**Hill's projection bound: no second singlet bound state of H⁻**

**Conventions**

Hartree atomic units are used and the nucleus is fixed (infinite mass). The Hamiltonian is nonrelativistic and spin-free:

H = h₁ + h₂ + 1/r₁₂, with h = −½Δ − 1/r.

Singlet states have spatial functions Ψ(r₁, r₂) that are symmetric under exchange, and all statements refer to this symmetric space. The 1s orbital is φ = e⁻ʳ/√π, with hφ = −½φ. On functions orthogonal to φ, h ≥ −1/8. By the Hunziker–van Winter–Zhislin theorem the continuum of H begins at −1/2, so "bound level" means an eigenvalue below −1/2, counted with multiplicity.

For ξ orthogonal to φ put

Φ_ξ = [φ(r₁)ξ(r₂) + ξ(r₁)φ(r₂)]/√2, so that ‖Φ_ξ‖ = ‖ξ‖.

P is the projector on the space of all Φ_ξ. The product φφ = φ(r₁)φ(r₂) is orthogonal to this space.

**Statement**

(a) Projection bound: 1/r₁₂ ≥ B, where B = P(P r₁₂ P)⁻¹P and the inverse is taken on the range of P.

(b) The comparison Hamiltonian H_low = h₁ + h₂ + B satisfies H ≥ H_low. It has exactly one level below −1/2, namely −1, with eigenfunction φφ.

(c) Hence H has at most one singlet bound level, and there is no excited singlet bound level.

The proof of (b) uses the one-electron comparison potential

v(r) = −1/r + 1/g(r), g(r) = r + 1/r − e⁻²ʳ(1/2 + 1/r),

which behaves as −1/r³ at large r.

**Step 1. The projection bound**

For every Φ with finite ⟨Φ|r₁₂|Φ⟩, expand ‖r₁₂^(−1/2)Ψ − r₁₂^(1/2)Φ‖² ≥ 0:

⟨Ψ|1/r₁₂|Ψ⟩ ≥ 2 Re⟨Ψ|Φ⟩ − ⟨Φ|r₁₂|Φ⟩. (1)

Restrict Φ to functions Φ_ξ and take the supremum over ξ. Completing the square with the positive operator P r₁₂ P gives ⟨Ψ|B|Ψ⟩ for the right side. This proves (a).

B is bounded. By (1), ⟨Φ_χ|B|Φ_χ⟩ ≤ ⟨Φ_χ|1/r₁₂|Φ_χ⟩, and |a + b|²/2 ≤ |a|² + |b|² bounds this by twice the direct repulsion between φ² and |χ|². The potential of φ² is the mean of 1/max(r, r′) over the 1s density, which is at most ⟨1/r′⟩ = 1. So B ≤ 2, and H_low is well defined.

**Step 2. The mean distance g**

Let g(r) be the mean of |r − r′| over the density φ(r′)². The mean over the directions of r′ is

m(r, r′) = max + min²/(3 max),

where max and min refer to r and r′. Therefore

g(r) = 4∫₀ʳ a²e⁻²ᵃ [r + a²/(3r)] da + 4∫ᵣ^∞ a²e⁻²ᵃ [a + r²/(3a)] da,

which integrates to the formula in the statement. Since m ≥ r and m ≥ r′, we have g ≥ r and g ≥ ⟨r′⟩ = 3/2. With w = g − r,

rw = 1 − e⁻²ʳ(1 + r/2), 0 ≤ rw ≤ 1,

V = −v = 1/r − 1/g = w/(rg) ≥ 0.

As r → ∞, rw → 1 and g/r → 1, so r³V → 1. This is the stated tail.

**Step 3. The exchange term has a definite sign**

For ξ orthogonal to φ,

⟨Φ_ξ|r₁₂|Φ_ξ⟩ = ⟨ξ|g|ξ⟩ + X, X = ∫∫ ρ*(r₁) r₁₂ ρ(r₂) d³r₁d³r₂, ρ = φξ.

First let ξ be smooth with compact support. Define U = ∫ρ(r′)/|r − r′| d³r′ and u = ∫ρ(r′)|r − r′| d³r′. Then ΔU = −4πρ and Δu = 2U. Because ∫ρ d³r = ⟨φ|ξ⟩ = 0, at large r

U = O(r⁻²), ∇U = O(r⁻³), u = O(1), ∇u = O(r⁻¹).

The surface terms in Green's identity therefore vanish, and

X = −(1/4π)∫(ΔU*)u d³r = −(1/4π)∫U*Δu d³r = −(1/2π)∫|U|² d³r ≤ 0.

From r₁₂ ≤ r₁ + r₂ follows |X| ≤ 2‖rφ‖‖φ‖‖ξ‖². So X is continuous in ξ, and X ≤ 0 extends to every ξ orthogonal to φ. Hence

⟨Φ_ξ|r₁₂|Φ_ξ⟩ ≤ ⟨ξ|g|ξ⟩. (2)

**Step 4. Reduction to one electron**

Let Ψ be symmetric, of finite kinetic energy and orthogonal to φφ. Put χ(r₂) = √2∫φ(r₁)Ψ d³r₁. Then χ is orthogonal to φ and

Ψ = Φ_χ + Θ, ∫φ(r₁)Θ d³r₁ = 0.

Since φ is an eigenfunction of h, the operator h₁ + h₂ has no cross terms between Φ_χ and Θ. On Θ each of h₁, h₂ is at least −1/8. With ‖Ψ‖² = ‖χ‖² + ‖Θ‖² this gives

⟨Ψ|H_low + ½|Ψ⟩ ≥ ⟨χ|h|χ⟩ + ¼‖Θ‖² + ⟨Ψ|B|Ψ⟩. (3)

To bound B from below, choose in its supremum

ξ = f/g, f = χ + tφ, t = −⟨φ|1/g|χ⟩/⟨φ|1/g|φ⟩.

This t makes ξ orthogonal to φ, and ⟨ξ|r|ξ⟩ is finite because g ≥ r and g ≥ 3/2. Using (2), ⟨Ψ|Φ_ξ⟩ = ⟨χ|ξ⟩ and ⟨φ|ξ⟩ = 0,

⟨Ψ|B|Ψ⟩ ≥ 2 Re⟨χ|ξ⟩ − ⟨ξ|g|ξ⟩ = 2 Re⟨f|ξ⟩ − ⟨f|1/g|f⟩ = ⟨f|1/g|f⟩. (4)

Moreover t = ⟨φ|f⟩ and ⟨χ|h|χ⟩ = ⟨f|h|f⟩ + ½|t|². Inserting these in (3) and dropping ¼‖Θ‖²,

⟨Ψ|H_low + ½|Ψ⟩ ≥ ⟨f| −½Δ + v |f⟩ + ½|⟨φ|f⟩|². (5)

It remains to show that the right side is nonnegative for every f of finite kinetic energy. It splits into separate angular momenta l, and φ contributes to l = 0 alone.

**Step 5. Angular momenta l ≥ 1**

The centrifugal term l(l+1)/(2r²) is at least 1/r². Because rw ≤ 1 and g ≥ 3/2,

V = rw/(r²g) ≤ 1/(r²g) < 1/r².

The radial kinetic energy is nonnegative, so these parts of (5) are nonnegative.

The attraction V(r) is compared with the centrifugal term 1/r² for l = 1, and with the powers 1/r and 1/r³, on logarithmic axes. V stays below the centrifugal term throughout, following 1/r near the nucleus and approaching the 1/r³ tail at large r.

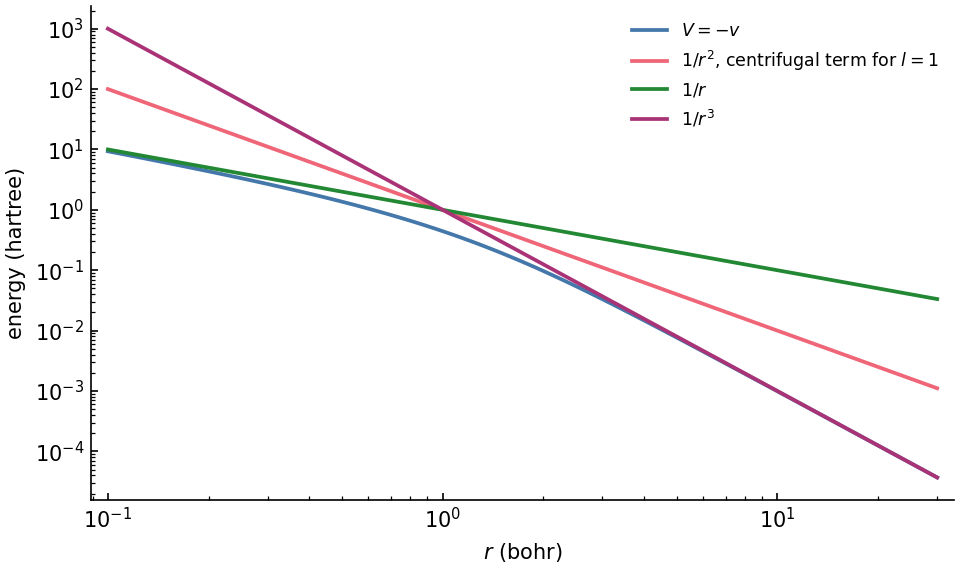

**Step 6. The s wave**

Write f = y(r)/(√(4π) r) with y(0) = 0, and let b = 2re⁻ʳ be the reduced 1s function. The required inequality is

∫V|y|² dr ≤ D[y], D[y] = ½∫|y′|² dr + ½|∫by dr|². (6)

It suffices to take y smooth with compact support in (0, ∞). Both sides are continuous in the norm of y and y′, since V ≤ 1/r and Hardy's inequality gives ∫|y|²/r dr ≤ 2‖y‖‖y′‖.

First invert D. For a source η, the equation

−½z″ + ½b∫bz dr = η, z(0) = 0, z′(∞) = 0

is solved as follows. Without the b term the kernel is 2 min(r, r′). Applied to b it gives

s(r) = 8 − 4(r + 2)e⁻ʳ, with ∫bs dr = 10.

Thus z = ∫2 min(r, r′)η(r′)dr′ − ½βs, where β = ∫bz dr. Multiplying by b and integrating gives β = ∫sη dr − 5β, so β = ∫sη dr/6. The full kernel is

G(r, r′) = 2 min(r, r′) − s(r)s(r′)/12.

Now set η = Vy and z = Gη. Integration by parts gives D(z, y) = ∫η*y dr = ∫V|y|² dr for the sesquilinear form D(·,·) of D, and D[z] = ∫∫η*Gη. Let A be the integral operator with kernel √V(r) G(r, r′) √V(r′). The Cauchy–Schwarz inequality for D yields

(∫V|y|² dr)² ≤ D[z] D[y] ≤ ‖A‖ (∫V|y|² dr) D[y],

and therefore ∫V|y|² dr ≤ ‖A‖ D[y]. The operator norm is bounded by the Hilbert–Schmidt norm, ‖A‖ ≤ √T, with

T = ∫₀^∞∫₀^∞ V(r) G(r, r′)² V(r′) dr dr′.

Every function in this integral is explicit. Numerical quadrature gives T = 0.533 and √T = 0.730. Since T < 1, inequality (6) holds.

**Step 7. Conclusion**

By (5) and Steps 5 and 6, ⟨Ψ|H_low + ½|Ψ⟩ ≥ 0 for every symmetric Ψ orthogonal to φφ. Since Bφφ = 0, we also have H_low φφ = −φφ. So H_low has the single level −1 below −1/2, which proves (b).

Suppose H had two singlet bound levels. The span of their eigenfunctions would contain a nonzero Ψ orthogonal to φφ, with ⟨Ψ|H|Ψ⟩ < −½‖Ψ‖². This contradicts H ≥ H_low and the inequality just proved. Hence (c) holds. ∎

**Numerical illustration: the 1s2s singlet configuration of H⁻**

Take the normalized function Ψ = Φ_χ with the hydrogen 2s orbital

χ = (1 − r/2)e^(−r/2)/√(8π).

It is symmetric and orthogonal to φφ, so it lies in the sector covered by Step 7. Its direct and exchange repulsions are J = 0.2099 and K = 0.02195 hartree, so

⟨H⟩ = −1/2 − 1/8 + J + K = −0.3932 hartree.

The lower bound follows from (3) and (4). The three radial integrals are

⟨φ|1/g|φ⟩ = 0.4877, ⟨φ|1/g|χ⟩ = 0.05783, ⟨χ|1/g|χ⟩ = 0.1924,

and they give

E_c = −1/2 − 1/8 + ⟨χ|1/g|χ⟩ − ⟨φ|1/g|χ⟩²/⟨φ|1/g|φ⟩ = −0.4394 hartree.

The order is −1/2 < E_c < ⟨H⟩, as the proof requires. Measured from the continuum threshold, E_c lies 1.65 eV above it and ⟨H⟩ lies 2.91 eV above it.